The rule. Two atoms in levels with angular momenta J₁, J₂ and parities P₁, P₂ give molecular states with Ω = |M₁ + M₂|, where M₁ and M₂ are the projections on the molecular axis. Each pair of projections (M, −M), (−M, M) with M ≠ 0 gives one 0⁺ and one 0⁻ state. The state M₁ = M₂ = 0 has the reflection sign P₁P₂(−1)^(J₁+J₂). For like atoms, exchange fixes g or u. Two ²P3/2 atoms give 3u, 2g, 2u, 1g, 1u twice, 0g⁺ twice and 0u⁻ twice.

These are the Wigner–Witmer rules for Hund's case (c). The comments below follow one assumption through them: that each atom keeps its value of J in the presence of the other.

1. Beside "two atoms"

The nuclei are spinless point charges fixed on the z axis a distance R apart. The atoms are neutral and their electron clouds do not overlap. Angular momenta are in units of ħ. Both atoms are quantised along +z with Condon–Shortley phases. The product |J₁M₁; J₂M₂⟩ is made by a string of creation operators for the electrons of atom 1, written to the left of a string for atom 2, so it is antisymmetric in all electrons.

The Hamiltonian, spin–orbit coupling included, is invariant under rotation about z and under reflection in a plane containing z, both acting on space and spin together. For equal nuclear charges it is also invariant under inversion through the midpoint. The rotation conserves M₁ + M₂, which gives the label Ω.

2. Beside "0⁺ and 0⁻"

The xz plane contains both nuclei. For each atom, the reflection σ in this plane is therefore inversion through its own nucleus followed by the rotation exp(−iπJy). The inversion gives the factor P, and the rotation turns |J M⟩ into (−1)^(J−M)|J, −M⟩. Hence

σ|J₁M₁; J₂M₂⟩ = P₁P₂(−1)^(J₁+J₂−M₁−M₂) |J₁, −M₁; J₂, −M₂⟩.   (1)

For Ω > 0, σ reverses M₁ + M₂, so each level is a degenerate pair, which the lists count once. For Ω = 0 the factor in (1) is η = P₁P₂(−1)^(J₁+J₂). The sum of the products (M, −M) and (−M, M) then has the reflection sign η, and their difference has −η. The product with M₁ = M₂ = 0 goes into itself and has the sign η.

3. Beside "exchange fixes g or u"

Let each of two like atoms have N electrons. Inversion Î through the midpoint inverts each atom about its nucleus and carries it to the other site. The two strings of creation operators then stand in the wrong order. Restoring the order takes N² interchanges of fermion operators, and (−1)^(N²) = (−1)^N, so

Î|J₁M₁; J₂M₂⟩ = P₁P₂(−1)^N |J₂M₂; J₁M₁⟩.   (2)

States with Î = +1 are g and those with Î = −1 are u. If the atoms are in different levels, the products |J₁M₁; J₂M₂⟩ and |J₂M₂; J₁M₁⟩ are orthogonal, and their sum and difference give one g and one u state. Since Î commutes with σ, both keep the reflection sign.

4. Beside "two ²P3/2 atoms"

The model atom that stands for Br has closed shells and five electrons in one p shell. Its states are the six of the ²P term, with L = 1, S = 1/2 and P = −1, all built from one radial function. Its Hamiltonian is

h = (2Δ/3)(1/2 − L·S),

where Δ > 0 is an assumed parameter. As L·S is 1/2 for J = 3/2 and −1 for J = 1/2, the two levels lie at 0 and Δ. The model molecule has the 36 products of these states, and three dissociation limits at 0, Δ and 2Δ.

With m the orbital projection and an arrow for the spin, the J = 3/2 states, from M = 3/2 down to −3/2, are

a = |1↑⟩
b = √(2/3)|0↑⟩ + √(1/3)|1↓⟩
c = √(1/3)|−1↑⟩ + √(2/3)|0↓⟩
d = |−1↓⟩

and the J = 1/2 states, with M = 1/2 and −1/2, are

α = √(2/3)|1↓⟩ − √(1/3)|0↑⟩
β = √(1/3)|0↓⟩ − √(2/3)|−1↑⟩.

Write pq for atom 1 in state p and atom 2 in state q, and (pq)₊ = (pq + qp)/√2, (pq)₋ = (pq − qp)/√2. Here N is odd and P₁P₂ = 1, so (2) reads Î pq = −qp: symmetric combinations are u and antisymmetric ones are g.

At the lowest limit, aa is 3u, (ab)₋ is 2g, (ab)₊ is 2u, (ac)₋ is 1g, and (ac)₊ and bb are 1u. Because η = −1, the states (ad)₋ and (bc)₋ are 0g⁺, while (ad)₊ and (bc)₊ are 0u⁻. This is the list in the rule.

At the middle limit, aα has Ω = 2, aβ and bα have Ω = 1, and the pair bβ, cα gives 0⁺ and 0⁻. Each of these occurs as g and as u. At the highest limit, αα is 1u, (αβ)₋ is 0g⁺ and (αβ)₊ is 0u⁻. The numbers of levels are:

Limit       3u  2g  2u  1g  1u  0g⁺  0g⁻  0u⁺  0u⁻
3/2 + 3/2   1   1   1   1   2   2    0    0    2
3/2 + 1/2   0   1   1   2   2   1    1    1    1
1/2 + 1/2   0   0   0   0   1   1    0    0    1

With the levels of Ω > 0 counted twice, the rows hold 16, 16 and 4 states.

5. Where the assumption enters

Equations (1) and (2) describe how basis states transform, and their derivation makes no use of the strength of the interaction V between the atoms. The assumption enters afterwards, when the states of one row of the table are taken to span eigenstates of the molecule. That step requires V to have no matrix elements between different rows.

The molecular symmetry forbids elements between different columns. It allows them between different rows of one column, because the squared angular momentum of a single atom is not among the quantities it conserves. The labels 3u, 0g⁻ and 0u⁺ occur once each, so within the model these states keep J₁ and J₂ at any R. Every other column has entries in at least two rows, and the size of the mixing has to be found from V.

6. The interaction that connects the limits

Take V to be the Coulomb interaction between the charges of the two atoms. Within the ²P term an atom has no net charge. It has no odd multipole, since its six states share one parity, and no multipole of rank above 2, since L = 1. Among the 36 products, V therefore reduces to its quadrupole–quadrupole term.

Let C(k) = √(4π/5) Y₂ₖ, with k from −2 to 2, and measure r₁ and r₂ from the two nuclei. The part of 1/|Rẑ + r₂ − r₁| that is quadratic in both vectors is

(r₁²r₂²/R⁵) Σₖ [4!/((2 + k)!(2 − k)!)] C₁(k) C₂(−k).

The weights are 6, 4 and 1 for |k| = 0, 1 and 2.

A full p shell has no quadrupole moment, so five p electrons have the moment of a single charge +e in a p orbital. The angular average of C(0) in the orbital m is (2 − 3m²)/5. The Wigner–Eckart theorem fixes the other components, and the atomic moment is e⟨r²⟩T(k)/5 with

T(0) = 2 − 3Lz²,
T(±1) = ±√(3/2)(LzL± + L±Lz),
T(±2) = −√(3/2) L±².

Here L± = Lx ± iLy, and the mean square radius ⟨r²⟩ of the p shell is the second assumed parameter. The interaction becomes V = vW, with

v = e²⟨r²⟩²/(25·4πε₀R⁵),   (3)

W = 6 T(0)⊗T(0) + 4[T(1)⊗T(−1) + T(−1)⊗T(1)] + T(2)⊗T(−2) + T(−2)⊗T(2).   (4)

The first factor in each product acts on atom 1. The full Hamiltonian is H = h₁ + h₂ + vW, so its eigenvectors depend on the single ratio λ = v/Δ.

7. The matrix elements

The operators T(k) leave the spin alone. On the orbital states, T(0) multiplies |m⟩ by 2 − 3m², and the other nonzero actions are

T(±1)|0⟩ = √3|±1⟩,  T(±1)|∓1⟩ = −√3|0⟩,  T(±2)|∓1⟩ = −√6|±1⟩.   (5)

Applied to the six states of comment 4, they give the following, where a state not listed goes to zero.

T(0): a → −a; b → b − √2 α; c → c + √2 β; d → −d; α → −√2 b; β → √2 c
T(1): b → √2 a; c → √3 α; d → −√2 c − β; α → −a; β → √3 b
T(−1): a → −√2 b + α; b → −√3 β; c → √2 d; α → −√3 c; β → d
T(2): c → −√2 a; d → −√2 b − 2α; β → 2a
T(−2): a → −√2 c + 2β; b → −√2 d; α → −2d

Each term that turns a Latin letter into a Greek one, or the reverse, changes J. For the lowest limit, keeping the assumption amounts to deleting these terms.

For the product ab, two terms of (4) contribute:

W ab = 6(−a)(b − √2 α) + 4(−√2 b + α)(√2 a)
     = −6 ab − 8 ba + 6√2 aα + 4√2 αa.

W is symmetric in the two atoms, so W ba follows by reversing each pair of letters. The sum and difference give the 2u and 2g lines below, and the other products are treated in the same way.

For Ω = 0, W connects (ad)± with (bc)±. The diagonal elements are all 6, and the off-diagonal element is 8 ± 2. These two blocks are diagonalised by

G = [(ad)₋ − (bc)₋]/√2,  G′ = [(ad)₋ + (bc)₋]/√2,
U = [(ad)₊ − (bc)₊]/√2,  U′ = [(ad)₊ + (bc)₊]/√2.

With a prime marking the upper of two levels of one symmetry, the ten results are

3u:    W aa = 6 aa
2g:    W (ab)₋ = 2 (ab)₋ + 2√2 (aα)₋
2u:    W (ab)₊ = −14 (ab)₊ + 10√2 (aα)₊
1g:    W (ac)₋ = −8 (ac)₋ − 4√2 (aβ)₋ − 4√6 (bα)₋
1u:    W (ac)₊ = −4 (ac)₊ − 8√2 (aβ)₊ − 4√6 (bα)₊ + 4√6 αα
1u′:   W bb = 6 bb − 8√3 (aβ)₊ − 12 (bα)₊ + 12 αα
0g⁺:   W G = 0
0g⁺′:  W G′ = 12 G′ + 12[(bβ)₋ + (cα)₋]
0u⁻:   W U = −4 U − 4[(bβ)₊ − (cα)₊] + 8√2 (αβ)₊
0u⁻′:  W U′ = 16 U′ + 8[(bβ)₊ − (cα)₊] − 16√2 (αβ)₊

8. The first correction

Each of these lines has the form

Wψ₀ = wψ₀ + χ + ξ,

where χ, with one Greek letter, belongs to the limit at Δ, and ξ, with two, belongs to the limit at 2Δ. If the assumption is kept, χ and ξ are discarded. Then ψ₀ is an eigenstate with the energy wv, which varies as R⁻⁵.

Now drop the assumption and expand in λ. Put ψ = ψ₀ + δψ with δψ orthogonal to ψ₀, and project Hψ = Eψ on the two upper limits. To first order, the part of δψ in the middle limit obeys Δ δψ + vχ = 0, and the part in the highest limit obeys 2Δ δψ + vξ = 0. The admixture from other limits is therefore

−λ(χ + ξ/2).

Projecting the same equation on ψ₀ gives E = wv + v⟨χ + ξ|δψ⟩. With the admixture inserted,

E = wv − K v²/Δ + O(v³/Δ²),  K = ⟨χ|χ⟩ + ⟨ξ|ξ⟩/2.   (6)

The probability that at least one atom is in J = 1/2 is the squared norm of the admixture,

f = Dλ² + O(λ³),  D = ⟨χ|χ⟩ + ⟨ξ|ξ⟩/4.   (7)

Two levels of the same symmetry within the lowest limit have different w, so any mixing between them is at most of order λ. W has no element between them, and this mixing enters (6) and (7) in the remainders. The coefficients follow by squaring and adding the amplitudes of comment 7.

State | w | ⟨χ|χ⟩ | ⟨ξ|ξ⟩ | K | D
3u | 6 | 0 | 0 | 0 | 0
2g | 2 | 8 | 0 | 8 | 8
2u | −14 | 200 | 0 | 200 | 200
1g | −8 | 128 | 0 | 128 | 128
1u | −4 | 224 | 96 | 272 | 248
1u′ | 6 | 336 | 144 | 408 | 372
0g⁺ | 0 | 0 | 0 | 0 | 0
0g⁺′ | 12 | 288 | 0 | 288 | 288
0u⁻ | −4 | 32 | 128 | 96 | 64
0u⁻′ | 16 | 128 | 512 | 384 | 256

9. What the coefficients imply

K is a sum of squared norms, so the correction raises no level of the lowest limit. By (3), both the shift and the probability f vary as R⁻¹⁰. At fixed R the shift falls as 1/Δ and f as 1/Δ², so it is the spin–orbit splitting that holds each atom in its level.

Two levels are unshifted, for different reasons. The 3u state has no partner of its symmetry. The lower 0g⁺ state has partners at both upper limits, but the interaction (4) annihilates G, which is therefore an eigenstate of the model with zero energy at any R.

For w ≠ 0, the ratio of the correction to the first-order energy has the magnitude (K/|w|)λ. The factor K/|w| is largest for the two 1u levels, where it is 68 for both.

With the assumption kept, 1u′ is degenerate with 3u, and 1u with 0u⁻. The correction removes both degeneracies. It puts 1u′ below 3u by 408 v²/Δ, and 1u below 0u⁻ by 176 v²/Δ.

10. One symmetry solved to all orders

The 2u column has two entries. From comment 7, W (aα)₊ = 10√2 (ab)₊ − 4 (aα)₊. In the basis (ab)₊, (aα)₊, the matrix of H thus has the diagonal elements −14v and Δ − 4v and the off-diagonal element 10√2 v. With

Γ = √[(Δ + 10v)² + 8(10v)²],

its lower eigenvalue and the weight of (aα)₊ in that eigenstate are

E = Δ/2 − 9v − Γ/2,  f = [1 − (Δ + 10v)/Γ]/2.   (8)

Expansion in v gives

E = −14v − 2(10v)²/Δ + 2(10v)³/Δ² + …

The second term reproduces (6), and the third is −10λ times the second.

In the opposite limit Δ → 0, (8) gives E = −24v and f = 1/3. The eigenstate is √(2/3)(ab)₊ − √(1/3)(aα)₊, which is the symmetric combination of |1↑⟩ on one atom and |0↑⟩ on the other. It has orbital projection 1 and spin projection 1, so it is the Ω = 2 component of a ³Πu state of Hund's case (a). The label 2u holds along the whole path between the two limits, while the atomic values of J become mixed.

The weight f of (aα)₊ in the lower 2u state first grows as λ², then bends over once 10v is comparable with Δ and approaches the case (a) value 1/3. The plot compares (8) with the leading term 200 λ² of (7), both of which depend on λ alone. The vertical line marks λ = 9.22 × 10⁻⁴, the value for the model of Br₂ in comment 12 at R = 5 Å, where the two curves still nearly coincide.

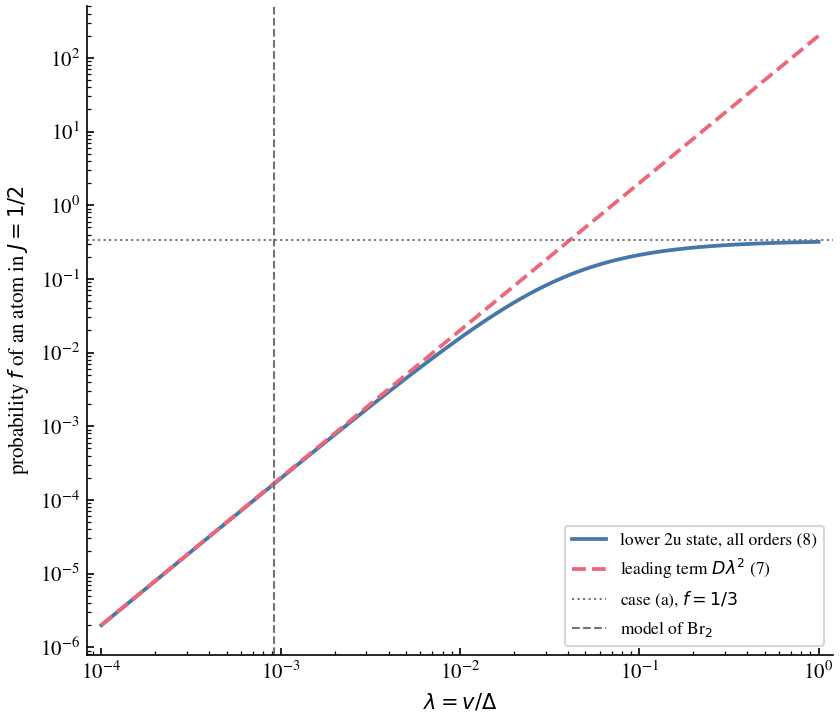

11. When the list itself survives

A bound on the spectrum of W gives a sufficient condition under which the lowest 16 states still carry the labels of the rule. W does not act on spin, so its eigenvalues follow from (5) in the orbital basis |m₁, m₂⟩.

The state |1, 1⟩ has the eigenvalue 6. The combinations |1, 0⟩ ± |0, 1⟩ have −12 ∓ 12, and |1, −1⟩ − |−1, 1⟩ has 0. The states |0, 0⟩ and (|1, −1⟩ + |−1, 1⟩)/√2 form a block with diagonal elements 24 and 12 and off-diagonal element 12√2, whose eigenvalues are 36 and 0. Negative total projections repeat these values by reflection.

The spectrum of W therefore runs from −24 to 36. By Weyl's inequality for Hermitian matrices, each eigenvalue of H, taken in ascending order, lies between 24v below and 36v above the corresponding eigenvalue of h₁ + h₂. The groups of levels from the three limits cannot meet if

60v < Δ.   (9)

As v grows from zero, the eigenvalues of each symmetry block move continuously. Under condition (9) none can pass from one group to another, so the lowest 16 states have the ten labels of the rule, whatever their admixture of J = 1/2.

12. The size at the Br₂ dissociation limits

For the model of Br₂, take the assumed values Δ = 0.45 eV and ⟨r²⟩ = 1.5 Å². The numbers below belong to this model, with its six states per atom, fixed nuclei and Coulomb interaction without overlap.

At R = 5 Å, (3) gives v = 0.415 meV and λ = 9.22 × 10⁻⁴. The ratio 60v/Δ is 0.0553, so (9) holds there and at all larger distances. The next table gives the first-order energy, the shift from (6), the shift E − wv from numerical diagonalisation of the 36 × 36 matrix H, and the probability from (7). Energies are in meV.

State | wv | −Kv²/Δ | Shift by diagonalisation | f
2u | −5.81 | −0.0764 | −0.0757 | 1.70 × 10⁻⁴
1g | −3.32 | −0.0489 | −0.0493 | 1.09 × 10⁻⁴
1u | −1.66 | −0.104 | −0.106 | 2.11 × 10⁻⁴
0u⁻ | −1.66 | −0.0367 | −0.0373 | 5.44 × 10⁻⁵
0g⁺ | 0 | 0 | 0 | 0
2g | 0.829 | −0.00306 | −0.00305 | 6.79 × 10⁻⁶
1u′ | 2.49 | −0.156 | −0.151 | 3.16 × 10⁻⁴
3u | 2.49 | 0 | 0 | 0
0g⁺′ | 4.98 | −0.110 | −0.109 | 2.45 × 10⁻⁴
0u⁻′ | 6.64 | −0.147 | −0.148 | 2.17 × 10⁻⁴

The largest difference between the two columns of shifts is 3.1 % of the second-order value. Every f is below one part in a thousand. The relative change of the energies is of first order in λ, whereas f is of second order: the correction is 1.3 % of the first-order energy for 2u and 6.3 % for the two 1u levels.

At R = 10 Å, λ has fallen to 2.88 × 10⁻⁵. The relative correction for the 1u levels is then 0.20 %, and the largest probability, that of 1u′, is 3.09 × 10⁻⁷.

By (3) and (6), the second-order shift of each level with w ≠ 0 is less than a fraction ρ of its first-order energy when

R⁵ > 68 e²⟨r²⟩²/(25·4πε₀ρΔ).

For ρ = 0.01 this requires R > 7.22 Å in the model of Br₂.